\section*{The hyperfine constant of a valence $s$ electron: limits and scaling}

\subsection*{1. The quantity and its dimensions}

A nucleus of spin $I$ carries the magnetic moment $\boldsymbol\mu=g_I\mu_N\mathbf I$, where $\mu_N=e\hbar/2m_p$ is the nuclear magneton and angular momenta are in units of $\hbar$. To first order in this moment, an $s$ electron with angular momentum $\mathbf j$ ($j=1/2$) gains the energy $A\,\mathbf I\cdot\mathbf j$. The hyperfine constant $A$ is an energy, and the two levels of total angular momentum $I\pm1/2$ lie $A(I+1/2)$ apart.

The electron, of mass $m$ and charge $-e$, moves in a screened central potential. Close to the nucleus it sees the nuclear charge $Ze$. Far away it sees the charge $ze$ of the core, meaning the nucleus plus the other electrons, so that $z=1$ for a neutral atom. Its levels, without the rest energy, are written
\begin{equation}\label{eq:levels}
E=-\mathrm{Ry}\,\frac{z^2}{\nu^2},\qquad \nu=n-\delta .
\end{equation}
This defines the effective quantum number $\nu$ and the quantum defect $\delta$, taken to be smooth functions of the principal quantum number $n$.

The natural length is the Bohr radius $a_0$, and the natural energy is $E_h=2\,\mathrm{Ry}=\alpha^2mc^2$, with $\alpha$ the fine-structure constant. A Bohr magneton $\mu_B$ and a nuclear magneton at distance $a_0$ set the magnetic scale
\begin{equation}
E_d=\frac{\mu_0}{4\pi}\frac{\mu_B\mu_N}{a_0^3}=\frac{\alpha^2}{2}\frac{m}{m_p}\,\mathrm{Ry},
\qquad E_d/h=47.7\ \mathrm{MHz}.
\end{equation}
Hence $A$ is $g_IE_d$ times a pure number, which dimensions leave open.

A scaling argument supplies its powers. The innermost part of the orbit has size $a_0/Z$ and is crossed in a time of order $\hbar/(Z^2E_h)$, while the orbital period is of order $\nu^3\hbar/(z^2E_h)$. The electron thus spends a fraction $z^2/(Z^2\nu^3)$ of its time where the dipole energy is of order $Z^3g_IE_d$. The product gives $A\sim g_IE_d\,Zz^2/\nu^3$. The speed in that region is of order $Z\alpha c$, so relativity enters through the coupling $\gamma=Z\alpha$.

\subsection*{2. The formula and its premises}

From here on, formulas use atomic units ($\hbar=m=e=4\pi\varepsilon_0=1$, $c=1/\alpha$) unless a unit is shown. The range of validity is set by three premises.
\begin{enumerate}
\item One electron moves in a fixed central potential $V(r)$ around a fixed nucleus, which is a point charge and a point dipole.
\item In an inner zone, reaching out to $8Zr\gg1$, $E-V$ is replaced by $Z/r$. The resulting zero-energy solution is used for the whole hyperfine integral.
\item In an overlapping outer zone the motion is nonrelativistic and semiclassical. This zone fixes the normalisation, and the phase contributed by the inner zone is independent of energy.
\end{enumerate}

Write the Dirac spinor with upper part $P\chi/(\sqrt{4\pi}\,r)$ and lower part $-iQ\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi/(\sqrt{4\pi}\,r)$. Here $\chi$ is a unit spin state, $\boldsymbol\sigma=2\mathbf j$ are the Pauli matrices, and $\int(P^2+Q^2)\,dr=1$. The radial equations are
\begin{equation}\label{eq:dirac}
P'-\frac Pr=\Big[\frac2\alpha+\alpha(E-V)\Big]Q,\qquad
Q'+\frac Qr=-\alpha(E-V)P .
\end{equation}
The probability current of this state is $2cPQ\,\hat{\mathbf r}\times\langle\boldsymbol\sigma\rangle/(4\pi r^2)$. The hyperfine energy is the volume integral of its scalar product with the nuclear vector potential $\alpha^2\boldsymbol\mu\times\hat{\mathbf r}/r^2$. The angular average of $(\boldsymbol\mu\times\hat{\mathbf r})\cdot(\hat{\mathbf r}\times\boldsymbol\sigma)$ is $-\tfrac23\boldsymbol\mu\cdot\boldsymbol\sigma$, and $\mu_N=m/2m_p$, so
\begin{equation}\label{eq:hfs}
A=-\frac43\,\alpha\,g_I\frac{m}{m_p}\int_0^\infty\frac{PQ}{r^2}\,dr .
\end{equation}

\paragraph{Inner zone.} Put $E-V=Z/r$ in \eqref{eq:dirac} and eliminate $P$. With $x=\sqrt{8Zr}$ and $\rho=\sqrt{1-\gamma^2}$, the result is Bessel's equation of order $2\rho$ for $Q$. The regular solution is
\begin{equation}\label{eq:bessel}
Q=-C\gamma J_{2\rho}(x),\qquad
P=C\Big[J_{2\rho}(x)+\frac x2J_{2\rho}'(x)\Big].
\end{equation}
For $x\gg1$, $P$ oscillates with squared amplitude $C^2x/2\pi=2ZC^2/(\pi p)$, where $p=\sqrt{2Z/r}$ is the local momentum.

\paragraph{Outer zone.} The semiclassical wave is $P=Np^{-1/2}\sin(\int p\,dr+\varphi)$ with $p=\sqrt{2(E-V)}$. Averaging the squared sine turns the normalisation into $\tfrac12N^2\int dr/p=1$. Differentiating the quantisation rule $\int p\,dr=\pi(n+\text{const})$ gives $(dE/dn)\int dr/p=\pi$, so $N^2=(2/\pi)\,dE/dn$. Matching the two amplitudes and using \eqref{eq:levels} yields
\begin{equation}\label{eq:norm}
C^2=\frac1Z\frac{dE}{dn},\qquad
\frac{dE}{dn}=\frac{z^2}{\nu^3}\Big(1-\frac{d\delta}{dn}\Big).
\end{equation}

\paragraph{The integral.} For $\rho>1/2$, one integration by parts gives, up to the radius $r$ at which $x=X$,
\begin{equation}\label{eq:partial}
-\int_0^{r}\frac{PQ}{r'^2}\,dr'=C^2\gamma Z\,G(X),\qquad
G(X)=24\int_0^X\frac{J_{2\rho}^2(x)}{x^3}\,dx+\frac{4J_{2\rho}^2(X)}{X^2}.
\end{equation}
The Weber--Schafheitlin integral $\int_0^\infty J_b^2\,x^{-3}dx=1/[4b(b^2-1)]$, valid for $b>1$, gives
\begin{equation}\label{eq:F}
F\equiv G(\infty)=\frac{3}{\rho(4\rho^2-1)} .
\end{equation}
This is the $j=1/2$ case of the Casimir factor $4j(j+\tfrac12)(j+1)/[\rho(4\rho^2-1)]$, in which $\rho=\sqrt{(j+1/2)^2-\gamma^2}$. Combining \eqref{eq:hfs} with \eqref{eq:norm}--\eqref{eq:F} gives the Fermi--Segr\`e formula,
\begin{equation}\label{eq:FS}
A=\frac83\,\alpha^2\,\mathrm{Ry}\;g_I\frac{m}{m_p}\,\frac{Zz^2}{\nu^3}\Big(1-\frac{d\delta}{dn}\Big)F .
\end{equation}
The factors in front of $Zz^2/\nu^3$ equal $\tfrac{16}{3}g_IE_d$, which fixes the coefficient left open by the scaling argument.

\subsection*{3. A model of the $6s$ level of $^{133}$Cs}

Take $Z=55$, $z=1$ and $n=6$. Assume a nuclear spin $I=3.5$, a nuclear $g$ factor $g_I=0.75$, and a quantum defect
\begin{equation}\label{eq:ritz}
\delta=\delta_0+\frac{\delta_2}{\nu^2}
\end{equation}
with the assumed values $\delta_0=4$ and $\delta_2=0.3$. Every number that depends on these parameters belongs to the model and not to real caesium. Solving $n=\nu+\delta$ on the branch where $\nu$ grows with $n$ gives $\nu=1.918$. The nuclear charge gives $\gamma=0.4014$ and $\rho=0.9159$.

\subsection*{4. Weak and strong coupling}

Write \eqref{eq:F} as $F=(1-\gamma^2)^{-1/2}(1-4\gamma^2/3)^{-1}$. For weak coupling, multiplying the two binomial series gives
\begin{equation}
F=1+\frac{11}{6}\gamma^2+\frac{203}{72}\gamma^4+O(\gamma^6).
\end{equation}
All coefficients are positive, so each truncation is a lower bound. The series converges for $\gamma^2<3/4$.

For strong coupling use $\lambda=2\rho-1$, which falls from 1 at $\gamma=0$ to 0 at $\gamma=\sqrt3/2$:
\begin{equation}\label{eq:pole}
F=\frac{6}{\lambda(1+\lambda)(2+\lambda)}=\frac3\lambda-\frac92+O(\lambda).
\end{equation}
The pole comes from small distances. Both $P$ and $Q$ start as $r^\rho$, so the integrand of \eqref{eq:hfs} starts as $r^{\lambda-1}$, which ceases to be integrable at $\lambda=0$.

At fixed $z$, $\nu$ and $d\delta/dn$, the local power law is $A\propto Z^{1+\eta}$, with
\begin{equation}
\eta=\frac{d\ln F}{d\ln\gamma}=\frac{\gamma^2}{1-\gamma^2}+\frac{8\gamma^2}{3-4\gamma^2}.
\end{equation}
Relativity contributes as much to this exponent as the explicit factor $Z$ when $\eta=1$. That condition reads $16\gamma^4-18\gamma^2+3=0$, whose root below the pole is $\gamma^2=(9-\sqrt{33})/16$. Treating $Z$ as continuous, this crossover lies at $Z=61.8$. The factor itself reaches $11/10$ at $Z=30.7$ and 2 at $Z=75.2$. The table evaluates these functions for five nuclear charges.

\begin{center}
\begin{tabular}{lccccc}
\hline
Nucleus & $Z$ & $\gamma$ & $F$ & $1+11\gamma^2/6$ & $\eta$\\
\hline
Si & 14 & 0.102 & 1.019 & 1.019 & 0.039\\
Cu & 29 & 0.212 & 1.088 & 1.082 & 0.174\\
Cs & 55 & 0.401 & 1.390 & 1.295 & 0.739\\
W & 74 & 0.540 & 1.944 & 1.535 & 1.684\\
Bi & 83 & 0.606 & 2.460 & 1.673 & 2.494\\
\hline
\end{tabular}
\end{center}

Caesium lies below the crossover $\eta=1$, yet the $\gamma^2$ term supplies no more than three quarters of its $F-1$ plus one percentage point: the share is 75.6\,\%.

The nuclear charge $Z$, treated as continuous, is the only parameter of $F$, and the figure follows the factor from weak to strong coupling on a logarithmic scale. The series truncated after $\gamma^2$ and after $\gamma^4$ are accurate for light nuclei, but fall increasingly short beyond the crossover $\eta=1$ at $Z=61.8$. The pole term $3/\lambda$ lies above $F$ and becomes a good relative approximation only near the divergence at $Z=118.7$.

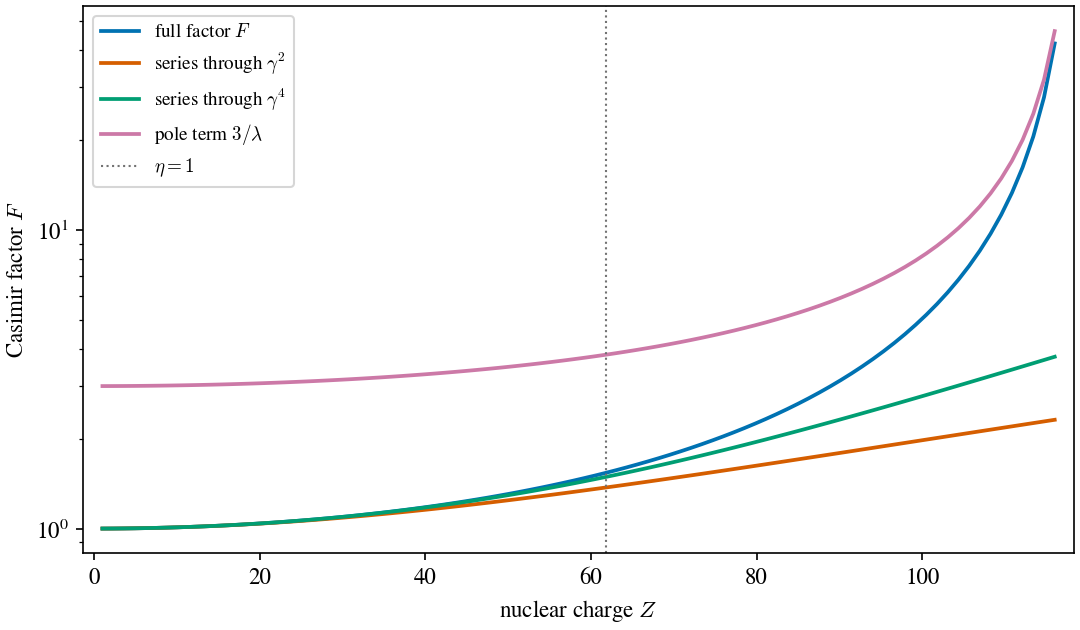

\subsection*{5. High and low levels}

Equation \eqref{eq:ritz} gives $dn/d\nu=1-2\delta_2/\nu^3$. Since $1-d\delta/dn=d\nu/dn$, the formula becomes
\begin{equation}\label{eq:series}
A=\frac{A_*}{\nu^3-2\delta_2},\qquad A_*=\frac{16}{3}g_IE_d\,Zz^2F .
\end{equation}
In the model $A_*/h=14.59$~GHz.

For high levels put $n_0=n-\delta_0$. One iteration of \eqref{eq:ritz} gives $\nu=n_0-\delta_2/n_0^2+O(n_0^{-5})$, so $\nu^3=n_0^3-3\delta_2+O(n_0^{-3})$ and
\begin{equation}\label{eq:high}
A=\frac{A_*}{n_0^3}\Big[1+\frac{5\delta_2}{n_0^3}+O(n_0^{-6})\Big].
\end{equation}
Three of the five parts of the correction come from the shift of $\nu$, and two from the slope $d\delta/dn$. The correction equals one tenth at $n_0=(50\delta_2)^{1/3}$, which is $n=6.47$ in the model. The bare law $A\propto n^{-3}$ sets in later, because $(n/n_0)^3=1+3\delta_0/n+O(n^{-2})$. This ratio falls to $11/10$ at $n=128$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $\nu$ & $1-d\delta/dn$ & $A/h$ from \eqref{eq:series} (MHz) & $A/h$ from \eqref{eq:high} (MHz)\\
\hline
6 & 1.918 & 1.0929 & 2259 & 2166\\
7 & 2.966 & 1.0235 & 572.5 & 570.5\\
10 & 5.992 & 1.0028 & 68.03 & 68.03\\
20 & 15.999 & 1.0001 & 3.564 & 3.564\\
\hline
\end{tabular}
\end{center}

At the low end, for $\delta_2>0$, the function $n(\nu)$ has a minimum $n_*=\delta_0+3\nu_*/2$ at $\nu_*=(2\delta_2)^{1/3}$. Its second derivative there is $3/\nu_*$, so the slope factor diverges as
\begin{equation}
1-\frac{d\delta}{dn}\simeq\sqrt{\frac{\nu_*}{6(n-n_*)}}\qquad(n\to n_*).
\end{equation}
The model has $n_*=5.27$, which makes $n=6$ the lowest level that \eqref{eq:ritz} describes.

\subsection*{6. Strong screening and no screening}

The core charge runs from $z=1$ to $z=Z$. At fixed $\nu$ and slope factor, $A\propto z^2$, so screening multiplies the unscreened value by $(z/Z)^2$. At fixed binding energy $|E|$ the identity $z^2/\nu^3=(2|E|)^{3/2}/z$ gives $A\propto1/z$ instead.

As $\gamma\to0$, \eqref{eq:bessel} starts as $P=2CZr$. The density at the nucleus is then $|\psi(0)|^2=(Z/\pi)\,dE/dn$. For $z=Z$ and $\delta=0$ this is the hydrogen-like density $Z^3/(\pi n^3)$, and $A\propto Z^3/n^3$.

The unscreened ground state measures the effect of premises 2 and 3 at finite $\gamma$. For $V=-Z/r$, equations \eqref{eq:dirac} are solved by $P\propto r^\rho e^{-Zr}$ and $Q=-\gamma P/(1+\rho)$, with $E=(\rho-1)/\alpha^2$. After normalisation, $\int PQ\,r^{-2}dr=-\gamma Z^2/[\rho(2\rho-1)]$. Dividing the resulting constant $A_{1s}$ by \eqref{eq:FS}, taken at $z=Z$, $n=1$ and $\delta=0$, gives
\begin{equation}
\frac{A_{1s}}{A}=\frac{2\rho+1}{3}=1-\frac{\gamma^2}{3}+O(\gamma^4).
\end{equation}
For a one-electron ion with $Z=55$ the ratio is 0.944.

\subsection*{7. Large and small distances}

Three lengths order the radial problem. The potential energy has magnitude $2mc^2$ at $Z\alpha^2a_0/2=77.5$~fm. The inner Coulomb length is $a_0/Z=962$~fm. The outer turning point in the potential $-z/r$ is $2\nu^2a_0/z=390$~pm for the model level.

The share of the hyperfine integral collected inside $x=X$ is $G(X)/F$. For large $X$, insert $J_{2\rho}^2(X)\simeq(2/\pi X)\cos^2\theta$, with $\theta=X-\pi\rho-\pi/4$, into \eqref{eq:partial}. The remaining integral contributes $8/(\pi X^3)$ and the boundary term $-8\cos^2\theta/(\pi X^3)$, so
\begin{equation}
1-\frac{G(X)}{F}=\frac{8\sin^2\theta}{\pi FX^3}+O(X^{-4}).
\end{equation}
The outer share therefore decays as $r^{-3/2}$. For $Z=55$ the envelope of the leading term falls to 1\,\% at $X=5.68$, or $r=3.88$~pm.

To probe small distances, relax premise 1: keep the point charge, but spread the magnetic moment as parallel dipoles uniformly over a thin spherical shell of radius $R$. By the shell theorem, the vector potential vanishes inside the shell and is unchanged outside. The constant becomes $A(1-f)$, where $f$ is the share of the integral inside $R$. Put $y=2ZR/a_0$, so that $X=2\sqrt y$. Inserting $J_{2\rho}(x)\simeq(x/2)^{2\rho}/\Gamma(2\rho+1)$ into \eqref{eq:partial} gives
\begin{equation}\label{eq:shell}
f=\frac{(1+\lambda)(2+\lambda)(3+\lambda)}{6\,\Gamma(2+\lambda)^2}\;y^{\lambda}\,[1+O(y)] .
\end{equation}
At weak coupling $f\simeq y$, linear in the radius. Relativity lowers the exponent to $\lambda$.

Because $y^\lambda=e^{-\lambda\ln(1/y)}$, the crossover for small $y$ lies at $\lambda\ln(1/y)\sim1$. Well above it, $f$ is a small power-law correction. Well below it, $f$ approaches 1 and cancels the pole in \eqref{eq:pole}:
\begin{equation}
\lim_{\lambda\to0}F(1-f)=3\ln(1/y)+O(1).
\end{equation}

With an assumed shell radius $R=6$~fm, the caesium model has $y=0.0125$, $\lambda=0.832$ and $\lambda\ln(1/y)=3.65$. The leading term of \eqref{eq:shell} gives $f=2.91\,\%$, which is 2.33 times the weak-coupling value. The same radius at $Z=83$ gives $\lambda\ln(1/y)=2.35$ and $f=11.7\,\%$. Both $\lambda$ and $\ln(1/y)$ decrease with $Z$, so at this radius all nuclear charges up to bismuth lie on the power-law side.

\subsection*{8. The factors assembled for the model $6s$ level}

\begin{center}
\begin{tabular}{lcc}
\hline
Step & Factor & Running value of $A/h$ (MHz)\\
\hline
Magnetic scale $\tfrac{16}{3}g_IE_d$ & & 190.8\\
Orbit, $Zz^2/\nu^3$ & 7.789 & 1486\\
Slope, $1-d\delta/dn$ & 1.093 & 1624\\
Casimir factor $F$ & 1.390 & 2259\\
Dipole shell, $1-f$ & 0.971 & 2193\\
\hline
\end{tabular}
\end{center}

Of the last three factors, relativity changes $A$ most and the shell least. With $I=3.5$ the level splitting $A(I+1/2)$ corresponds to 9.03~GHz for the point dipole and 8.77~GHz for the shell.

The sensitivity to the assumed quantum defect follows from \eqref{eq:series} and $\partial\nu/\partial\delta_0=-d\nu/dn$:
\begin{equation}
\frac{\partial\ln A}{\partial\delta_0}=\frac{3\nu^5}{(\nu^3-2\delta_2)^2}=1.87.
\end{equation}
To first order, an increase of $\delta_0$ by 0.016 therefore offsets the whole shell correction of the model.